# Narrowing a one-ended pore by atomic layer deposition: comments on the cumulative exposure time

**The result.** A cylindrical pore of length $L$ is open at one end. Its radius shrinks from $r_0$ to $r_N$ by $g$ per cycle. One reactant, with mean molecular speed $v$ and number density $c_0$ at the mouth, needs the summed exposure time

$$t_{\rm tot}\simeq\frac{3qL^2}{2vc_0g}\left(\frac1{r_N}-\frac1{r_0}\right).$$

Here $q$ is the number of molecules taken up per unit wall area and cycle. Purges are not counted. The premises are Knudsen diffusion with diffuse wall reflection, irreversible uptake at a sharp front, constant $L$, $q$ and $g$, and a dose that stops when the front reaches the closed end.

**The numerical case.** Alumina is deposited from trimethylaluminium and water in pores of diameter 100 nm and length 50 µm, down to a diameter of 20 nm. The temperature is 450 K and the partial pressure at the mouth 20 Pa. The coating is a model alumina with assumed $g$ = 0.1 nm and assumed $q$ = 4 nm⁻² for trimethylaluminium, taken as a monomer of mass 72.09 amu.

## Comment 1. Where the single dose comes from

Let the front stand at depth $x$. The wall behind it is saturated, so the flux there is uniform. With $D=\tfrac23rv$ and zero density at the front, $J=Dc_0/x$. Molecules entering through the cross-section pay for fresh wall:

$$\pi r^2\frac{Dc_0}{x}=2\pi rq\,\frac{dx}{dt}.$$

Integration from $x=0$ to $L$ gives

$$t_1(r)=\frac{qL^2}{Dc_0r}=\frac{K}{r^2},\qquad K=\frac{3qL^2}{2vc_0}.$$

One factor $1/r$ comes from the diffusivity, the other from the ratio of wall to cross-section. With $v=\sqrt{8k_BT/\pi m}$ = 364 m/s and $c_0=p/k_BT$, a dose takes 5.13 s at $r_0$ and 128 s at $r_N$.

Read backwards, a dose of fixed duration reaches a depth proportional to $r$. A pulse that just fills the starting pore covers a fraction $r_N/r_0$ of the length in a uniform pore of radius $r_N$.

## Comment 2. From the sum to the bracket

Book the growth at the end of each cycle. The doses then see $r_n=r_0-ng$ with $n=0,\dots,N-1$, and $N=(r_0-r_N)/g$. Replacing the sum by an integral,

$$\sum_{n=0}^{N-1}\frac{K}{r_n^2}\simeq\frac Kg\int_{r_N}^{r_0}\frac{dr}{r^2}=\frac Kg\left(\frac1{r_N}-\frac1{r_0}\right)=\frac{NK}{r_0r_N}.$$

The last form says that the total is $N$ doses at the geometric mean radius. Here $N$ = 400 and $t_{\rm tot}$ = 1.03 × 10⁴ s.

If every cycle is instead given the dose $K/r_N^2$, the total is larger by the factor $r_0/r_N$ = 5.

## Comment 3. What dimensional analysis fixes

The eight quantities $t,q,L,v,c_0,g,r_0,r_N$ carry three independent dimensions: length, time and number of molecules. Five groups remain:

$$\frac{tvc_0}{q},\quad\frac L{r_0},\quad\frac{r_N}{r_0},\quad\frac g{r_0},\quad\frac{c_0r_0}{q}.$$

The result is the relation

$$\frac{t_{\rm tot}vc_0}{q}=\frac32\left(\frac L{r_0}\right)^2\frac{r_0}{g}\left(\frac{r_0}{r_N}-1\right).$$

The last group is absent because the gas stored in the pore was left out of the balance. Comment 8 restores it.

For an ideal gas, $vc_0=4p/\sqrt{2\pi mk_BT}$. The exposure is therefore

$$p\,t_{\rm tot}=\frac{3qL^2}{8g}\sqrt{2\pi mk_BT}\left(\frac1{r_N}-\frac1{r_0}\right).$$

At fixed $q$ and $g$, time scales as $1/p$ and, at fixed pressure, as $\sqrt{mT}$. At fixed $c_0$ it scales as $\sqrt{m/T}$.

## Comment 4. Little narrowing and strong narrowing

Write $\delta=r_0-r_N$. For $\delta\ll r_0$,

$$t_{\rm tot}=\frac{NK}{r_0^2}\left(1+\frac\delta{r_0}+\dots\right),$$

which is linear in the number of cycles. For $r_N\ll r_0$,

$$t_{\rm tot}=\frac{K}{gr_N}\left(1-\frac{r_N}{r_0}\right),$$

and the starting radius enters through the correction alone. The two correction terms are equal in size at $r_N=r_0/2$, which serves as the crossover. The present case, with $r_N/r_0$ = 0.200, lies on the strong side.

The crossover from little to strong narrowing is drawn as $t_{\rm tot}$ against the final radius, together with the leading term of each limit, for $r_0$ = 50 nm, $g$ = 0.1 nm and the other parameters of the numerical case. The full result approaches $NK/r_0^2$ towards the starting radius and $K/(gr_N)$ towards small final radii. At $r_N=r_0/2$ the first is too small and the second too large, each by a factor of 2.

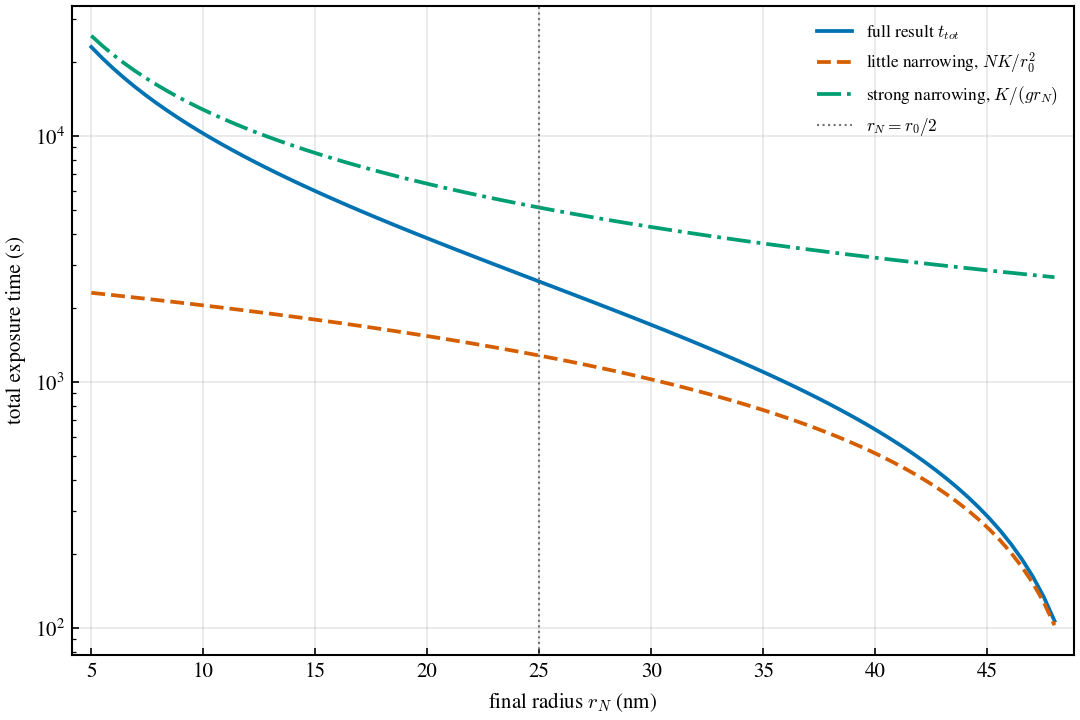

Half of the exposure time has passed when the radius is the harmonic mean

$$r_h=\frac{2r_0r_N}{r_0+r_N},$$

here 16.7 nm. By then 83.3 % of the cycles are done. The final radius also controls the sensitivity:

$$\frac{\partial\ln t_{\rm tot}}{\partial\ln r_N}=-\frac{r_0}{r_0-r_N},$$

which is −1.25 here.

## Comment 5. Small and large growth per cycle

At fixed $q$ the total scales as $1/g$. At fixed density of deposited molecules $q/g$, however, the leading total does not depend on $g$: smaller steps need more doses, each shorter in proportion.

The sum itself has a closed form with the trigamma function $\psi_1$:

$$\sum_{n=0}^{N-1}\frac K{r_n^2}=\frac K{g^2}\left[\psi_1\!\left(\frac{r_N}g+1\right)-\psi_1\!\left(\frac{r_0}g+1\right)\right].$$

For large $z$, $\psi_1(z+1)=1/z-1/(2z^2)+\dots$. The first correction to $t_{\rm tot}$ is thus

$$-\frac K2\left(\frac1{r_N^2}-\frac1{r_0^2}\right),\qquad\text{relative size }\frac g2\left(\frac1{r_N}+\frac1{r_0}\right)=\frac g{r_h}.$$

The integral overestimates because each dose is given before its cycle narrows the pore. The sum is 10193 s against 10254 s from the integral. The crossover lies at $g=r_h$. In the extreme of one cycle, $g=r_0-r_N$, the sum is $K/r_0^2$ and the integral is too large by $r_0/r_N$.

At $r_N\to0$ the integral diverges, but the sum tends to $\pi^2K/(6g^2)$ for $g\ll r_0$. Its last dose, at $r=g$, holds the share $6/\pi^2$. This is a statement about the sum with $D\propto r$ kept down to $r=g$.

**Curvature enters at the same order.** Suppose $g$ is the growth on a flat wall and the film density $q/g$ is constant. Conservation of deposited volume then requires

$$r_{n+1}^2=r_n^2-2gr_n,\qquad r_n-r_{n+1}=g+\frac{g^2}{2r_n}+\dots$$

To find the new sum, seek $F$ with $F(r_{n+1})-F(r_n)=1/r_n^2$. The first two orders give $F=1/(gr)-3/(4r^2)$. When $r_N$ is reached at the end of a cycle, the coefficient $\tfrac12$ in the correction is therefore replaced by $\tfrac34$. Constant $q$ and constant radial $g$ are consistent with constant density to leading order in $g/r$.

## Comment 6. Long and short pores

Diffusion between mouth and front leaves out the two ends. Take the one-way fluxes in the gas as $cv/4\pm J/2$, and treat the front as a black disk. At the mouth the inward flux is $c_0v/4$; at the front the backward flux is zero. Hence

$$c_{\rm mouth}=c_0-\frac{2J}v,\qquad c_{\rm front}=\frac{2J}v,\qquad J=\frac{c_0}{x/D+4/v}.$$

Repeating the integration of Comment 1,

$$t(r)=\frac{K}{r^2}\left(1+\frac{16r}{3L}\right).$$

The crossover is at $L=16r/3$. In this model a much shorter pore is limited by effusion through its mouth, and the dose becomes

$$t(r)=\frac{8qL}{rvc_0}\left(1+\frac{3L}{16r}\right),$$

linear in $L$.

If the closed end also takes up $q$ per area, its disk needs the further time $q/J=qL/(Dc_0)$ at leading order. That is the fraction $r/L$ of a dose. Both end terms scale as $1/r$, so over the narrowing they add

$$\Delta t=\frac{19\,qL}{2vc_0g}\ln\frac{r_0}{r_N}.$$

**Both ends open.** If a through-membrane is exposed equally from both faces, the midplane carries no flux. Each half is a one-ended pore of length $L/2$ without an end disk, so the leading time falls to $t_{\rm tot}/4$.

## Comment 7. High and low sticking probability

Let the uptake per wall area be $(sv/4)c(1-\theta)$, with $\theta$ the covered fraction and $s$ the sticking probability on bare wall. Neglect stored gas and uptake on the end disk. Define

$$u=\frac{sv}{4q}\int_0^tc\,dt'=-\ln(1-\theta).$$

Integrating the quasi-steady diffusion equation over time gives

$$\ell^2\frac{d^2u}{dx^2}=1-e^{-u},\qquad\ell=\frac{2r}{\sqrt{3s}},\qquad\left.\frac{du}{dx}\right|_L=0.$$

Let the dose end when the closed end reaches coverage $\theta_L$, and set $u_L=-\ln(1-\theta_L)$. Along the pore $u\ge u_L$, so the right-hand side lies between $\theta_L$ and 1. Two integrations, and $u(0)=svc_0t/(4q)$, give

$$\frac{4qu_L}{svc_0}+\theta_L\frac K{r^2}\le t\le\frac{4qu_L}{svc_0}+\frac K{r^2}.$$

- **Low sticking, $L\ll\ell$.** Here $u$ is nearly uniform. The first term leads and the lower bound supplies the first correction. The leading dose does not depend on $r$ or $L$, and the total is proportional to $N$.
- **High sticking, $L\gg\ell$.** The sharp-front dose leads. The upper bound exceeds the true $u(0)$ by at most $(1-\theta_L)\sqrt{\pi/(2\theta_L)}\,L/\ell$. This follows on inserting $u\ge u_L+\theta_L(L-x)^2/(2\ell^2)$ into the neglected $e^{-u}$.

The two terms of the upper bound are equal at

$$r_s=L\sqrt{\frac{3s}{8u_L}}.$$

For an assumed $s$ = 0.01 and a required $\theta_L$ = 0.99, $r_s$ is 1.43 µm. At the starting radius, the sticking probability would have to fall to 1.2 × 10⁻⁵ for the terms to match. Over the whole narrowing, the reaction adds between 1.3 and 2.5 s.

## Comment 8. Thin and dense gas in the pore

The gas needed to fill the pore, divided by the molecules needed for its wall, is $\sigma=c_0r/(2q)$. Keeping the stored gas turns the front into a Stefan problem. Its solution is $x=2\lambda\sqrt{Dt}$ with

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\sigma.$$

For small $\sigma$ the left side is $2\lambda^2+\tfrac43\lambda^4+\dots$, so

$$t=\frac{L^2}{4D\lambda^2}=\frac K{r^2}\left(1+\frac\sigma3+\dots\right).$$

The extra time per dose is $L^2/(6D)=L^2/(4rv)$, independent of $q$ and $c_0$. For large $\sigma$, $\lambda^2\simeq\ln\sigma$ and $t\simeq L^2/(4D\ln\sigma)$: wall capacity then enters through a logarithm. The crossover $\sigma=1$ lies at $r=2q/c_0$. In the starting pore, $\sigma$ is 2.0 × 10⁻⁵.

## Comment 9. Wall collisions and gas collisions

Let the reactant be dilute in a resting carrier gas, and let the frictions against wall and carrier add. Then $1/D=3/(2rv)+1/D_m$, where $D_m$ is the diffusivity in the carrier. The dose becomes

$$t(r)=\frac K{r^2}\left(1+\frac{2rv}{3D_m}\right).$$

Far below $r=3D_m/(2v)$ the wall dominates and $t\propto1/r^2$. Far above this radius,

$$t\simeq\frac{qL^2}{rc_0D_m}\left(1+\frac{3D_m}{2rv}\right).$$

The summed time then grows as $\ln(r_0/r_N)$ instead of $1/r_N-1/r_0$. The table uses an assumed $D_m$ = 0.01 m²/s.

## Comment 10. The corrections side by side

Each row gives the leading change of $t_{\rm tot}$ for trimethylaluminium with the other effects switched off. The crossover radius is the one defined in the comment named; for the end disk it is where the extra time equals the dose.

| Effect | Change of total (s) | Crossover radius (µm) |
|---|---:|---:|
| Mouth and front resistance (6) | +22.0 | 9.38 |
| End disk (6) | +4.13 | 50 |
| Finite sticking, upper bound (7) | +2.52 | 1.43 |
| Stored gas (8) | +0.0277 | 2490 |
| Carrier gas (9) | +5.00 | 41.3 |

Discrete cycles (5) change the total by −61.5 s, and curvature at constant film density by a further −30.8 s. The discrete-cycle term is the largest of all these, and it is 0.60 % of $t_{\rm tot}$. For these model parameters the sharp-front Knudsen regime holds throughout the narrowing.

## Comment 11. What "per reactant" means

Each reactant has its own $q$, $v$ and $c_0$. The net reaction

$$2\,\mathrm{Al(CH_3)_3}+3\,\mathrm{H_2O}\rightarrow\mathrm{Al_2O_3}+6\,\mathrm{CH_4}$$

requires $q_{\rm water}=\tfrac32q$. At equal partial pressure and temperature, and under the same transport premises,

$$\frac{t_{\rm water}}{t_{\rm tot}}=\frac32\sqrt{\frac{m_{\rm water}}m}.$$

With a water mass of 18.015 amu this ratio is 0.750. Water needs 7690 s, and the two reactants together need 1.79 × 10⁴ s of exposure.